# Which heat link can be scaled up?

You need a thermal link whose conductivity, measured on one long test piece, still holds when the link is made several times longer. Three designs are on offer. Each is a classical model of masses that move along their row, joined by anharmonic bonds that cannot slip and that resist stretching and compression differently. A vertical spring stands for an anharmonic force that opposes displacement along the row, relative to whatever is at its other end. The rows continue beyond both edges.

Sort the designs into those that suit the purpose and those that don't, using the drawing alone.

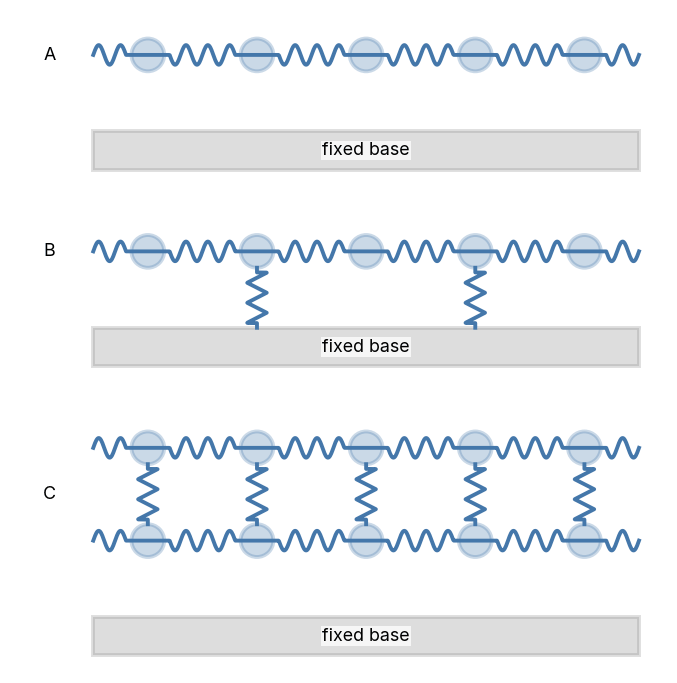

## Line of reasoning

Follow every vertical spring to its lower end. What matters is where it finishes, not how many there are.

A spring between two moving masses pushes them with equal and opposite forces. It can pass momentum from one to the other, but the total stays the same. Only a spring that ends on the fixed base can take momentum out of the system. One design has such springs: **B**.

C has the most vertical springs, yet it belongs with A. Its cross-links damp the motion of one row against the other. In a long sound wave that carries both rows along together, they are not stretched on average, so they give that wave no grip on anything fixed.

Such waves carry heat, and the longer they are, the more slowly they decay. A longer sample therefore gives the heat current a longer memory. For designs that keep their momentum, a hydrodynamic argument predicts a conductivity that grows as $L^{1/3}$ at large length $L$: eight times the length, twice the conductivity. In B, the base drains the long waves too, so the conductivity should settle to a fixed value.

## Making the choice

Simulations of two single rows show what is at stake. One was free, like A. The other was held at every mass, which is more anchoring than B has; B and C themselves were not simulated.

- **Held row:** going from 64 to 128 masses changed the conductivity by about 1%.
- **Free row:** going from 64 to 256 masses raised it by roughly 40 to 50%, with considerable noise. The $L^{1/3}$ law alone would give $4^{1/3}\approx1.6$.

So choose B for a link that must scale predictably, and check that your test piece is already long enough for its value to have settled. Fewer or weaker anchors push that length up.

Predictability has a price: at 128 masses, the held row conducted about ten times less well than the free one. If the purpose is to move as much heat as possible over a long distance, look to A or C instead, and measure at the full working length. The drawing can't tell you which of those two conducts better.